\section*{Notes on the Becke--Johnson exchange potential}

I use Hartree atomic units and treat one spin channel $\sigma$ at a time. With $n_\sigma=\sum_i|\phi_i|^2$ and $\tau_\sigma=\tfrac12\sum_i|\nabla\phi_i|^2$ over the occupied orbitals, the potential is
\begin{equation}
v_\sigma=v_{S}+C\sqrt{\frac{2\tau_\sigma}{n_\sigma}},\qquad
v_{S}(\mathbf r)=-\frac{1}{n_\sigma(\mathbf r)}\int\frac{|\rho_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r' ,
\end{equation}
where $\rho_\sigma(\mathbf r,\mathbf r')=\sum_i\phi_i(\mathbf r)\phi_i^*(\mathbf r')$. The exchange energy of the channel is $\tfrac12\int n_\sigma v_S\,d^3r$.

\subsection*{Problem 1: the coefficient}
Find $C$ such that $v_\sigma$ equals the exchange potential of the uniform electron gas.

\textbf{Solution.} Filling plane waves up to $k_F$ gives $n_\sigma=k_F^3/(6\pi^2)$ and, at separation $y$ with $x=k_Fy$,
\begin{equation}
\rho_\sigma=3n_\sigma\frac{j_1(x)}{x},\qquad
v_S=-\frac{36\pi n_\sigma}{k_F^2}\int_0^\infty\frac{j_1(x)^2}{x}\,dx .
\end{equation}
The spherical Bessel functions obey $(j_0^2+j_1^2)'=-4j_1^2/x$. Since $j_0^2+j_1^2$ falls from 1 at $x=0$ to 0 at infinity, the integral is $1/4$, and
\begin{equation}
v_S=-\frac{3k_F}{2\pi}.
\end{equation}
The energy density $\tfrac12n_\sigma v_S$ scales as $n_\sigma^{4/3}$. Its derivative with respect to $n_\sigma$ is therefore $v_x=\tfrac23v_S=-k_F/\pi$. The part that $v_S$ misses, the response part, is
\begin{equation}
v_x-v_S=\frac{k_F}{2\pi}.
\end{equation}
On the other side, $2\tau_\sigma/n_\sigma$ is the mean of $k^2$ over the Fermi sphere, $\tfrac35k_F^2$. I equate $C\sqrt{3/5}\,k_F$ to $k_F/(2\pi)$ and get
\begin{equation}
C=\frac1\pi\sqrt{\frac{5}{12}},
\end{equation}
which is 0.2055.

\subsection*{Problem 2: the hydrogenic limit}
One electron occupies $\phi=\sqrt{Z^3/\pi}\,e^{-Zr}$ in the field $-Z/r$. Compare $v_\sigma$ with exact exchange.

\textbf{Solution.} For a single orbital $|\rho_\sigma(\mathbf r,\mathbf r')|^2=n_\sigma(\mathbf r)n_\sigma(\mathbf r')$, so $v_S$ is minus the Hartree potential:
\begin{equation}
v_S=-v_H=-\frac{1-(1+Zr)e^{-2Zr}}{r}.
\end{equation}
This is the exact exchange potential with its zero at infinity, because exchange must cancel the self-repulsion. The correction follows from $|\nabla\phi|=Z\phi$:
\begin{equation}
v_\sigma=v_x^{\rm exact}+CZ .
\end{equation}
The error is a constant. It leaves the orbital unchanged and moves its eigenvalue to
\begin{equation}
\varepsilon=-\frac{Z^2}{2}+CZ .
\end{equation}
For $Z=1$ the eigenvalue is $-$0.295 hartree instead of $-1/2$ hartree.

\subsection*{Problem 3: the asymptotic constant}
Take a spherical atom whose occupied orbitals in the channel are real $s$ functions. The highest one decays as $\phi_H\sim r^{\beta}e^{-\kappa r}$, the others with larger exponents. Find $v_\sigma$ at large $r$ through order $1/r$.

\textbf{Solution.} I introduce the local weights $p_i=\phi_i^2/n_\sigma$ and the logarithmic derivatives $L_i=\phi_i'/\phi_i$. Away from nodes,
\begin{equation}
\frac{2\tau_\sigma}{n_\sigma}=\sum_ip_iL_i^2 .
\end{equation}
Far out, $p_H\to1$ with exponentially small corrections, and $L_H=-\kappa+\beta/r+O(r^{-2})$. The Slater part becomes the potential of the single spherical charge $\phi_H^2$, hence $-1/r$. Together,
\begin{equation}
v_\sigma=C\kappa-\frac{1+C\beta}{r}+O(r^{-2}).
\end{equation}
The correction thus changes the coefficient of $1/r$ too, unless $\beta=0$.

To connect $\kappa$ with the eigenvalue, let the orbitals come from a potential $v_\infty-Q/r$ at large $r$. Inserting $r\phi_H\sim r^{\beta+1}e^{-\kappa r}$ into the radial equation and comparing orders gives
\begin{equation}
\kappa=\sqrt{2(v_\infty-\varepsilon_H)},\qquad \beta=\frac{Q}{\kappa}-1 .
\end{equation}
For orbitals from a potential that vanishes at infinity, the constant is $C\sqrt{-2\varepsilon_H}$. For orbitals computed self-consistently with $v_\sigma$ itself, $v_\infty=C\kappa$ and $\varepsilon_H=C\kappa-\kappa^2/2$. Problem 2 is the case $\kappa=Q=Z$, $\beta=0$.

\subsection*{Problem 4: removing the constant}
Replace $\tau_\sigma$ by $\tau_\sigma-\tau_{W}$ with $\tau_{W}=|\nabla n_\sigma|^2/(8n_\sigma)$, the form of R\"as\"anen, Pittalis and Proetto (RPP). What happens to the three limits above?

\textbf{Solution.} For real $s$ orbitals $n_\sigma'/(2n_\sigma)=\sum_ip_iL_i$, so
\begin{equation}
\frac{2(\tau_\sigma-\tau_W)}{n_\sigma}=\sum_ip_iL_i^2-\Big(\sum_ip_iL_i\Big)^2 .
\end{equation}
The Becke--Johnson (BJ) term is $C$ times the root mean square of the logarithmic derivatives; the RPP term is $C$ times their standard deviation. The limits follow:
\begin{itemize}
\item Uniform gas: $\nabla n_\sigma=0$, so $\tau_W=0$ and $C$ keeps its value.
\item One orbital: the standard deviation is zero, and the potential is exact exchange without the shift $CZ$.
\item Atomic tail: one weight tends to 1 exponentially, so the correction vanishes exponentially and $-1/r$ remains.
\end{itemize}
For two orbitals the expression is a square. With $t=\phi_2/\phi_1$,
\begin{equation}
\sqrt{\frac{2(\tau_\sigma-\tau_W)}{n_\sigma}}=\frac{|\phi_1\phi_2'-\phi_2\phi_1'|}{\phi_1^2+\phi_2^2}
=\left|\frac{d}{dr}\arctan t\right| .
\end{equation}

\subsection*{Problem 5: the 1s--2s step of the Be atom}
Each spin channel of Be holds one 1s and one 2s electron. I model them by
\begin{equation}
\phi_1=N_1e^{-ar},\qquad \phi_2=N_2\left(re^{-br}-s\,e^{-ar}\right),
\end{equation}
with assumed exponents $a=$ 3.7 and $b=$ 0.95 in inverse bohr. Locate the shell boundary and compare the two corrections across it.

\textbf{Solution.} Orthogonality and normalisation require
\begin{equation}
s=\frac{24a^3}{(a+b)^4},\quad N_1^2=\frac{a^3}{\pi},\quad
N_2^2=\frac{1}{\pi\,(3/b^5-s^2/a^3)} .
\end{equation}
With $q=N_2/N_1$ and $\delta=a-b>0$, the orbital ratio is
\begin{equation}
t(r)=q\left(re^{\delta r}-s\right).
\end{equation}
It rises monotonically from $-qs=-$0.189 to infinity. Hence $|\phi_1|=|\phi_2|$ occurs once, at $t=1$. I take this point as the shell boundary:
\begin{equation}
r_c=\frac1\delta\,W\!\left(\delta\Big(s+\frac1q\Big)\right),
\end{equation}
where $W$ is the principal Lambert function. The model gives $r_c=$ 1.01 bohr. There $\arctan t$ has the slope
\begin{equation}
\frac{t'(r_c)}{2}=\frac{1+qs}{2}\left(\delta+\frac1{r_c}\right),
\end{equation}
so the RPP correction at the boundary is 0.457 hartree, and the BJ correction is 0.548 hartree. Across the atom I find:

\begin{center}
\begin{tabular}{ccc}
$r$ (bohr) & BJ correction (hartree) & RPP correction (hartree)\\
\hline
0 & 0.7631 & 0.0144\\
1/2 & 0.7792 & 0.1399\\
1 & 0.5633 & 0.4614\\
2 & 0.0914 & 0.0190\\
3 & 0.1266 & 0.0008\\
$\infty$ & 0.1952 & 0
\end{tabular}
\end{center}

The BJ correction is a step. From the nucleus to infinity it drops by 0.568 hartree, or 15.5 eV. At $r=2$ it lies below its final constant $Cb$. Problem 3 gives the reason for the approach from below: here $\kappa=b$ and $\beta=1$, so the correction behaves as $C(b-1/r)$.

The RPP correction is a bump. Subtracting $\tau_W$ removes the constant in the tail, but it also removes most of the core value, because near the nucleus the 1s orbital dominates and the spread of logarithmic derivatives is small. What survives is the region where both shells have weight. The area of the bump follows from the end values of $\arctan t$:
\begin{equation}
\int_0^\infty C\sqrt{\frac{2(\tau_\sigma-\tau_W)}{n_\sigma}}\,dr
=C\left[\frac\pi2+\arctan(qs)\right],
\end{equation}
which is 0.361 hartree bohr for this model. In the model atom, then, BJ marks the 1s--2s boundary by a drop between two different levels, and RPP marks it by a localised maximum on top of $v_S$.

The distance $r$ from the nucleus is varied in the plot of the two corrections, with the exponents fixed at $a=$ 3.7 and $b=$ 0.95 inverse bohr. The BJ curve falls steeply around $r_c$, dips below $Cb$ and then approaches it slowly from below, while the RPP curve peaks close to $r_c$ and is small on both sides.

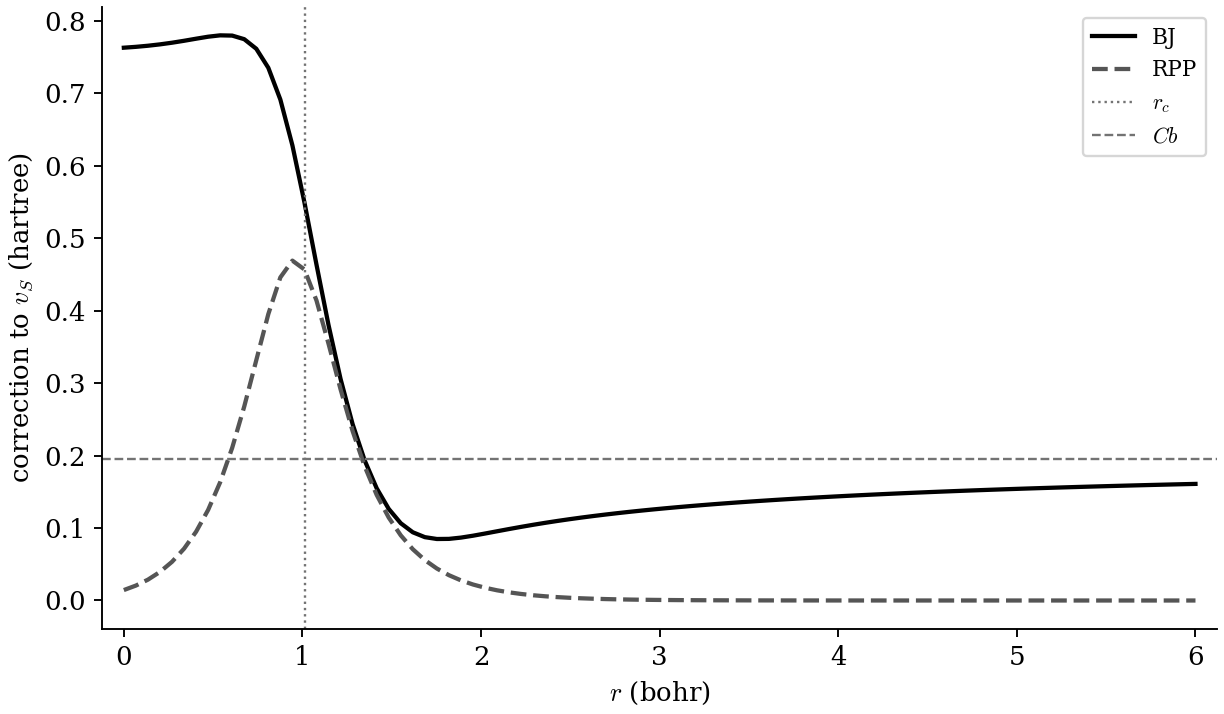

